THERMAL DAMPING OF OSCILLATORY INTERLAYER COUPLING: WHICH VELOCITY BELONGS IN x/sinh x

Two ferromagnetic layers separated by a metal spacer of thickness D are coupled by an energy that oscillates with D. Under the premises stated below, a temperature T multiplies the amplitude of each oscillatory component by

  F(x) = x/sinh x,  x = 2πk_BTD/(ħv⊥).

Here v⊥ is the group velocity normal to the layers at the stationary point of the spacer Fermi surface that produces the component. Section 2 is a WRONG calculation, which puts an average Fermi speed in place of v⊥. Sections 3 to 6 give the symptom, the faulty line, the mended derivation and the size of the error.

1. PREMISES AND TOOLS

The z axis is normal to the layers. The spacer electrons are independent and do not scatter inside the spacer. The interfaces are flat, so the in-plane wave vector k∥ is conserved. The band is symmetric under k_z → −k_z, and k_z(E, k∥) denotes the wave number of the wave that travels towards +z. A round trip across the spacer then gathers the phase 2k_zD. A stationary point is a value of k∥ at which the gradient of k_z(E_F, k∥) with respect to k∥ vanishes.

The chemical potential is fixed at E_F. The band, the thickness and the interface reflection amplitudes are taken to be independent of temperature, which therefore enters through the Fermi function

  f = 1/[exp(ξ/k_BT) + 1],  ξ = E − E_F.

The coupling integral

Let r_L and r_R be the reflection amplitudes at the left and right interfaces for one spin. By the multiple-reflection (Lloyd) formula, interference changes the number of states below the energy E, at given k∥, by

  ΔN = −(1/π) Im ln[1 − r_L r_R exp(2ik_zD)].  (1)

The grand potential per area changes by −∫d²k∥/(2π)² ∫dE f ΔN, summed over the two spins. We assume weak reflection and keep the first order in r_L r_R, so that ΔN = (1/π) Im[r_L r_R exp(2ik_zD)].

We define J as half the grand potential per area of the antiparallel state minus half that of the parallel state. Positive J then favours parallel magnetizations. With ↑ and ↓ for majority and minority spin, the spin sum of r_L r_R in the parallel state exceeds that in the antiparallel state by

  (r_L↑ − r_L↓)(r_R↑ − r_R↓) ≡ 4R.

Collecting the factors gives

  J(D,T) = (1/2π³) Im ∫d²k∥ ∫dE f R exp(2ik_zD).  (2)

The energy integral

Suppose the phase is linear in energy, with slope τ/ħ and τ > 0. A factor exp(ηξ) with η → 0⁺ makes the integral converge at negative ξ. The Fermi function has poles at ξ = iπk_BT(2n + 1), each with residue −k_BT. Closing the contour in the upper half plane picks up the poles n = 0, 1, 2, …, which form a geometric series:

  ∫dξ f exp(iξτ/ħ) = −2πi k_BT Σ exp[−(2n + 1)x]
   = −iπk_BT/sinh x
   = (−iħ/τ) F(x),  with x = πk_BTτ/ħ.  (3)

Since F(0) = 1, the factor −iħ/τ is the value at zero temperature and F is the thermal damping. F falls monotonically for x > 0, because its derivative has the sign of tanh x − x. The remaining task is to find the time τ.

The worked case

The setting is a Au spacer with D = 3 nm at T = 400 K. We represent the spacer by a one-band model metal with assumed parameters, so every number below belongs to the model and is not a property of Au. The band is

  E = ħ²k∥²/(2m∥) + ħ²k_z²/(2m_z).  (4)

We assume E_F = 1 eV above the band bottom, m_z = 1 mₑ and m∥ = 0.2 mₑ, where mₑ is the free-electron mass. We also assume a real, constant R = 0.04. The mass ratio is ρ = m_z/m∥ = 5.

The Fermi surface is an ellipsoid. Its pole, at k∥ = 0, has k_z = k_F = √(2m_zE_F)/ħ = 5.12 nm⁻¹. The speed at the pole is v⊥ = √(2E_F/m_z) = 5.93 × 10⁵ m/s, and the speed on the equator is v_eq = √(2E_F/m∥) = 1.33 × 10⁶ m/s. Two dimensionless numbers recur:

  φ = 2k_FD = 30.7,  θ = k_BT/E_F = 0.0345.

2. THE WRONG ATTEMPT

This section reaches a WRONG answer. Its faulty equations carry the letter W.

Step 1. Temperature changes the occupation of states near E_F, so we expand the phase in (2) about the Fermi energy.

Step 2. We characterize the Fermi electrons by their root-mean-square speed v_av, weighted by the density of states. Rescaling each component of k by the square root of its mass turns the ellipsoid into a sphere, on which that weight is uniform. With ϑ the polar angle on this sphere, the squared speed is v_eq² sin²ϑ + v⊥² cos²ϑ. The mean of cos²ϑ is 1/3, so

  v_av² = (2v_eq² + v⊥²)/3,
  γ ≡ v_av/v⊥ = √[(1 + 2ρ)/3].

For the model, v_av = 1.14 × 10⁶ m/s and γ = 1.91.

Step 3. The attempt now argues that a wave number changes with energy at the rate 1/(ħ × speed), and takes v_av as the speed:

  2k_zD ≈ 2k_z(E_F, k∥)D + 2Dξ/(ħv_av).  (W1, wrong)

Step 4. The time τ = 2D/v_av is the same for every k∥. The energy integral (3) therefore comes out of the k∥ integral, and the k∥ integral cancels in the ratio:

  J(D,T)/J(D,0) = F(x_av),  x_av = 2πk_BTD/(ħv_av).  (W2, wrong)

Step 5. Inserting the numbers gives

  x_av = 0.869,  J(D,T)/J(D,0) = 0.884.  (W3, wrong)

The attempt concludes, wrongly, that the coupling loses 11.6% of its amplitude between zero temperature and 400 K.

3. THE SYMPTOM

The argument x_av is dimensionless, and (W2) tends to 1 at zero temperature and falls with both T and D. These checks do not expose the mistake. A change of the in-plane mass does.

Hold m_z and E_F fixed and vary m∥. This leaves the pole of the Fermi surface and its velocity unchanged, but it changes v_av. For the worked case and four further assumed mass ratios, (W2) predicts:

  ρ = 0.25:  wrong damping factor 0.451
  ρ = 1:  wrong formula gives 0.654
  ρ = 2:  wrong damping factor 0.769
  ρ = 5:  wrong damping factor 0.884
  ρ = 10:  wrong damping factor 0.937

As m∥ → 0, v_av grows without bound and (W2) predicts that the damping disappears.

Now go back to (2) and integrate without expanding the phase. Split the energy as E = ε + u, with ε = ħ²k_z²/(2m_z) and u = ħ²k∥²/(2m∥). The phase depends on ε and not on u, and the in-plane measure is d²k∥ = (2πm∥/ħ²) du. States with ε < 0 have imaginary k_z and a real exponential, so they drop out of the imaginary part for real R. The integral over u acts on the Fermi function:

  ∫₀^∞ du f = k_BT ln[1 + exp((E_F − ε)/k_BT)].

Substituting ε = E_F s², so that 2k_zD = φs, gives

  J(D,T) = [m∥ R E_F²/(π²ħ²)] Im Z(T),
  Z(T) = ∫₀^∞ ds 2s ℓ(s) exp(iφs),
  ℓ(s) = θ ln[1 + exp((1 − s²)/θ)].  (5)

Z depends on φ and θ, and neither contains m∥. The in-plane mass is a prefactor, and it cancels in J(D,T)/J(D,0). This is the symptom: the wrong answer depends on a parameter that is absent from the ratio it claims to describe.

Equation (5) also supplies a number to compare with. At zero temperature, ℓ = 1 − s² for s < 1 and ℓ = 0 beyond. Repeated integration by parts gives

  Z(0) = −(4/φ²) exp(iφ) (1 + 3i/φ − 3/φ²) − 2/φ² − 12/φ⁴.  (6)

The last two terms come from the band bottom, s = 0. They are real and do not oscillate, so they add nothing to J. We remove them by defining Y = Z + 2/φ² + 12/φ⁴ and take |Y| as the measure of the oscillation amplitude. The same subtraction is used at temperature T, where ℓ(0) differs from 1 by less than θ exp(−1/θ) = 8.7 × 10⁻¹⁵.

Numerical integration of (5) for the worked case gives

  |Y(T)|/|Y(0)| = 0.657

for every m∥. The value 0.884 in (W3) disagrees with it.

4. THE FAULTY LINE

The faulty line is (W1). The average in Step 2 is computed correctly, and Steps 4 and 5 follow from (W1).

The energy integral in (2) is taken at fixed k∥. Differentiating E(k∥, k_z) at fixed k∥ gives dE = ħv_z dk_z, where v_z = (1/ħ) ∂E/∂k_z. The slope of the phase is therefore

  ∂(2k_zD)/∂E = 2D/(ħv_z),  so  τ = 2D/v_z(E_F, k∥).  (7)

This τ is the time a wave packet takes to cross the spacer and return. Line (W1) departs from (7) in two ways.

First, it uses a speed in place of a normal component. In-plane motion does not carry the electron across the spacer, and it is through the in-plane velocity that m∥ entered (W2).

Second, it averages over the whole Fermi surface. In (2) each k∥ carries the factor exp(2ik_zD), which is absent from the average of Step 2. Section 5 shows that this factor selects the neighbourhood of the stationary point, which in the model is the pole.

The model shows how different the two weightings are. On its Fermi surface the phase is φ cos ϑ and v_z = v⊥ cos ϑ, with cos ϑ uniformly distributed between 0 and 1 for electrons moving towards +z. The states whose phase lies within one radian of the value at the pole make up a fraction 1/φ of these electrons, or 3.3%. Over that patch v_z stays within the same percentage of v⊥. The rest of the weight in v_av comes from states outside the patch.

Repairing the first fault and keeping the second does not help. The root-mean-square of v_z is v⊥/√3, which gives x = 2.88 and a damping factor of 0.324. This is also wrong, and it lies on the other side of the value from (5).

For a spherical Fermi surface, ρ = 1, the speed is the same everywhere and equals v⊥. The wrong formula then returns the right number, so a test on free electrons cannot reveal the slip.

5. THE MENDED DERIVATION

We return to a general band with the mirror symmetry of section 1 and add three premises.

(a) The stationary point k* is isolated, and v⊥ = v_z(E_F, k*) is not zero. The principal second derivatives κ₁ and κ₂ of k_z with respect to k∥ are not zero there either.

(b) The spacer is thick enough for the method of stationary phase. R and v_z are treated as constant over in-plane distances 1/√(D|κ₁|) and 1/√(D|κ₂|) from k*, and we keep the leading order in 1/D.

(c) Over the larger of the energies k_BT and ħv⊥/(2D), the phase 2k_zD is treated as linear in E. The curvatures, and R in both modulus and phase, are treated as constant over this range.

On the Fermi surface, the gradient of k_z with respect to k∥ equals minus the in-plane velocity divided by v_z. The in-plane velocity thus vanishes at k*, and the electron there moves along the normal with speed v⊥.

Let p₁ and p₂ be the components of k∥ − k* along the principal axes, and let φ = 2k_z(E_F, k*)D. The mended form of (W1) is

  2k_zD ≈ φ + 2Dξ/(ħv⊥) + D(κ₁p₁² + κ₂p₂²).  (8)

With (8), the integral (2) separates into three factors. Each in-plane factor is a Fresnel integral,

  ∫dp exp(iDκp²) = √[π/(D|κ|)] exp[i(π/4) sgn κ],

and contains no temperature. The energy factor is (3) with τ = 2D/v⊥, which equals −i[ħv⊥/(2D)] F(x). Write σ = sgn κ₁ + sgn κ₂ and use Im(−iz) = −Re z. The component that belongs to k* is

  J(D,T) = −[ħv⊥/(4π²D²√|κ₁κ₂|)] Re{R exp[i(φ + πσ/4)]} F(x).  (9)

Temperature appears in the last factor and nowhere else. Hence

  J(D,T)/J(D,0) = x/sinh x,  x = 2πk_BTD/(ħv⊥).  (10)

Equivalently, x = T/T₀ with T₀ = ħv⊥/(2πk_BD). At a thickness where (9) passes through zero, (10) is to be read as a ratio of amplitudes.

Check against the model

The ellipsoid has one stationary point, k* = 0, with κ₁ = κ₂ = −ħ/(m∥v⊥) and σ = −2. Equation (9) becomes

  J(D,T) = −A₀ F(x) sin(2k_FD),  A₀ = m∥Rv⊥²/(4π²D²).  (11)

The period in D is π/k_F = 0.613 nm. Since E_F = ħk_Fv⊥/2, the leading term of (6), inserted into (5), reproduces (11) at zero temperature in both size and sign. The mass m∥ now stands in A₀ and is absent from x, so the symptom has gone.

For the worked case, (10) gives x = 1.66 and F = 0.654. The direct integration gave 0.657, which differs from this by 0.49%. It also gives a phase shift of 0.052 rad between Y(0) and Y(T), which (10) does not contain.

Consequences

Equation (7) at k* gives x = πk_BT dφ/dE_F. The velocity to be used can therefore be checked by shifting the Fermi energy and following the phase of the oscillation. In the model, dφ/dE_F = φ/(2E_F) = 15.4 rad/eV, whereas (W1) implies 8.03 rad/eV.

If a Fermi surface has several stationary points, J is a sum of terms (9), each with its own v⊥. The component with the smallest v⊥ has the largest x and loses the largest fraction of its amplitude. A single average speed would give all components the same factor and miss this change in their relative weights.

The term of order n in the expansion of the logarithm in (1) carries the phase 2nk_zD. Its round-trip time is nτ, so under the same premises the nth harmonic is damped by F(nx).

6. THE SIZE OF THE ERROR

For the model spacer with D = 3 nm at 400 K, the two calculations compare as follows. Both amplitudes use the zero-temperature value A₀ = 7.21 × 10⁻⁶ J/m² from (11), so that the comparison isolates the damping factor.

  Quantity | wrong | mended
  Velocity (m/s) | 1.14 × 10⁶ | 5.93 × 10⁵
  Round-trip time τ (fs) | 5.28 | 10.1
  T₀ (K) | 460 | 240
  x | 0.869 | 1.66
  Damping factor F | 0.884 | 0.654
  Amplitude lost (%) | 11.6 | 34.6
  Amplitude A₀F (J/m²) | 6.38 × 10⁻⁶ | 4.72 × 10⁻⁶

The slip makes x too small by the factor γ = 1.91. It overestimates the coupling amplitude at 400 K by 35.3%, and it underestimates the thermal loss by a factor of 3.00.

In general the ratio of the wrong amplitude to the mended one is

  F(x/γ)/F(x) = sinh x/[γ sinh(x/γ)].  (12)

Because F falls monotonically, the slip overestimates the amplitude when v_av > v⊥ and underestimates it when v_av < v⊥. In the model these cases are ρ > 1 and ρ < 1, so the sign of the error found here follows from the assumed mass ratio.

For small x, F ≈ 1 − x²/6, and the wrong loss is too small by the factor γ² = 3.67. For large x and γ > 1, the ratio (12) approaches (1/γ) exp[x(1 − 1/γ)] and grows exponentially with the product TD. At 400 K the model gives:

  D (nm) | wrong F | mended F | overestimate (%)
  2 | 0.946 | 0.821 | 15
  3 | 0.884 | 0.654 | 35
  4 | 0.807 | 0.488 | 65
  6 | 0.631 | 0.239 | 164

Suppose that a reference layer held by this coupling must keep a fraction 0.8 of its zero-temperature coupling amplitude at 400 K, with D = 3 nm. Solving F(x) = 0.8 gives x = 1.18, so the requirement is met up to the temperature 1.18 T₀. The wrong calculation puts this limit at 544 K and accepts the model stack. The mended calculation puts it at 284 K, and the stack fails the requirement.

The plot below shows the mended damping factor (10) and the wrong one (W2) against temperature for the model spacer with D = 3 nm and ρ = 5. The wrong curve is the mended one stretched along the temperature axis by γ = 1.91, so it reaches the required fraction 0.8 at a temperature too high by that factor. The direct integration of (5) at 400 K falls on the mended curve, below the requirement.

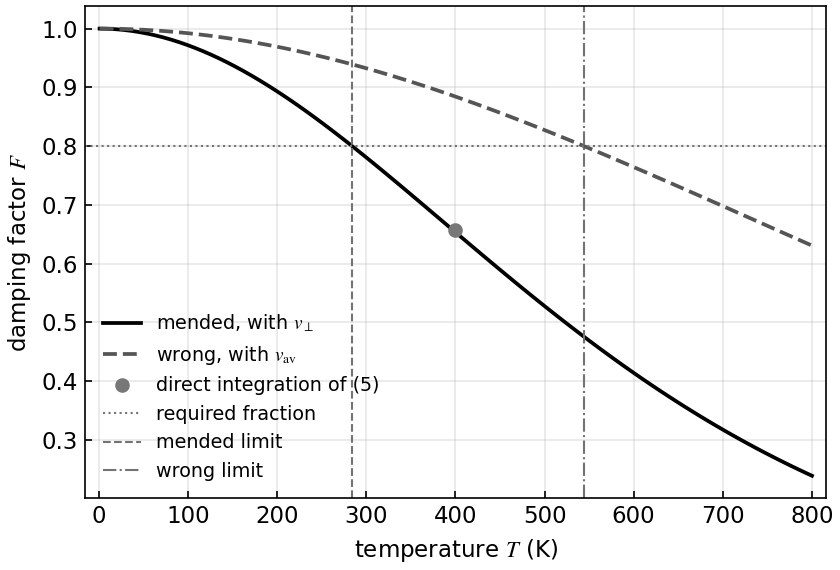

